## Problem

A long, straight hermetic seal track of width $w=$ 0.4 mm carries molten indium with cross-sectional area $A=$ 0.055 mm². The melt is pinned to both track edges. Flat walls a distance $L=$ 20 mm apart close the ends, and the melt meets them at a right angle. The surface tension is assumed to be $\gamma=$ 0.5 N/m. Gravity is neglected, and the melt volume is fixed.

Predict the sign and size of the effect of each change, first by reasoning and then by calculation:

- **(a)** The area $A$ rises by 20 %.
- **(b)** Instead, the width $w$ falls by 10 % at the original $A$.
- **(c)** Instead, $\gamma$ falls by 20 %.
- **(d)** Starting from the state in (a), $L$ is cut to 2 mm.

## Solution

### The stability threshold

Let $\theta$ be the edge angle, measured through the melt. The uniform ridge is a circular cylinder segment with

$$r=\frac{w}{2\sin\theta},\qquad A=\frac{w^2(\theta-\sin\theta\cos\theta)}{4\sin^2\theta},\qquad p=\frac{\gamma}{r}=\frac{2\gamma\sin\theta}{w},$$

where $0<\theta<\pi$ and $p$ is the excess pressure. Since

$$\frac{dA}{d\theta}=\frac{w^2(\sin\theta-\theta\cos\theta)}{2\sin^3\theta}>0,$$

each area fixes one angle. Pressure rises with area for $\theta<\pi/2$ and falls with area for $\theta>\pi/2$. Beyond a right angle, a slightly thicker section therefore draws melt from a thinner one when the variation along the track is slow.

To include every wavelength, displace the surface radially by $\eta(\varphi,z)$, with $\varphi$ measured from the top of the ridge and $\eta=0$ at $\varphi=\pm\theta$. To second order, the surface energy minus $p$ times the volume changes by

$$\delta F=\frac{\gamma}{2r}\int_0^L\!\int_{-\theta}^{\theta}\left(\eta_\varphi^2+r^2\eta_z^2-\eta^2\right)d\varphi\,dz .$$

The end walls allow $k=n\pi/L$. For $n\ge1$ the lowest angular mode is $\eta=\varepsilon\cos(\pi\varphi/2\theta)\cos kz$, which gives

$$\delta F=\frac{\gamma\varepsilon^2\theta L}{4r}\,S,\qquad S=\left(\frac{\pi}{2\theta}\right)^2-1+k^2r^2 .$$

Uniform changes ($n=0$) at fixed area cannot lower the energy, because a circular arc is the shortest curve enclosing a given area with its chord.

Hence the ridge is stable for $\theta\le\pi/2$. For $\theta>\pi/2$ it is unstable if

$$L>L_c=\frac{\pi r}{\sqrt{1-(\pi/2\theta)^2}} .$$

In the limit of a long track, the threshold is $\theta=\pi/2$, or

$$A_c=\frac{\pi}{2}\left(\frac{w}{2}\right)^2.$$

Define the fill ratio $f=A/A_c$. Initially $A_c=$ 0.0628 mm², $f=$ 0.875 and $\theta=$ 83.9°, so the ridge is stable.

### (a) More indium

**Reasoning.** The threshold area stays fixed while $A$ rises. The change is destabilising, and $f$ grows in proportion to $A$.

**Calculation.** The margin is $A_c/A-1=$ 14.2 %, which is smaller than the increase. The new values are $f=$ 1.05 and $\theta=$ 92.2°. Here $L_c=$ 2.90 mm is shorter than the track, so the ridge is **unstable** and melt gathers into a bulge.

A slowly varying bulge with section radius $r_b$ and edge angle above $\pi/2$ projects $r_b-w/2$ beyond each edge. It can bridge to solder on a neighbouring pad if it reaches that solder.

### (b) Narrower track

**Reasoning.** The threshold area falls as $w^2$. Narrowing is destabilising, and for small changes its relative effect on $f$ is twice that of an equal relative increase in $A$.

**Calculation.** At the original area, the threshold width is $2\sqrt{2A/\pi}=$ 0.374 mm. The new width, 0.360 mm, lies below it. Now $f=$ 1.08, $\theta=$ 93.5° and $L_c=$ 2.10 mm, so the ridge is **unstable**.

### (c) Lower surface tension

**Reasoning.** With pinned edges, $w$ and $A$ alone set $\theta$. The factor $\gamma$ multiplies $\delta F$ without changing its sign, so the threshold does not move.

**Calculation.** The pressure falls from 2490 Pa to 1990 Pa, a drop of 20 %. The fill ratio remains 0.875, and the ridge stays **stable**.

### (d) Shorter track, with the area from (a)

**Reasoning.** Shortening removes the long waves that lower the energy. The change is stabilising even though $\theta$ remains above $\pi/2$.

**Calculation.** For the longest allowed wave, $k=\pi/L$. The stability factor $S$ changes from −0.0462 to 0.0517. The new length is below $L_c=$ 2.90 mm, so the ridge becomes **stable**.

The threshold area falls steeply with $L$ on short tracks and then flattens; a ridge is unstable if its point lies above the curve for its width. At $w=$ 0.4 mm, state (a) lies above the threshold and state (d), with the same area, lies below it. The initial area lies below that curve but above the one for the narrowed track of (b), $w=$ 0.360 mm.

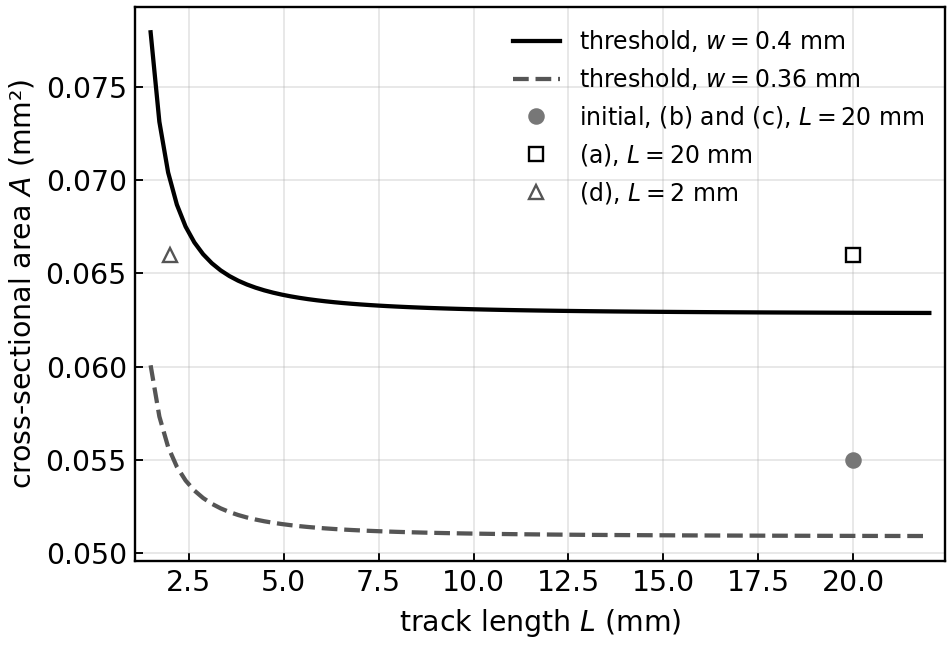

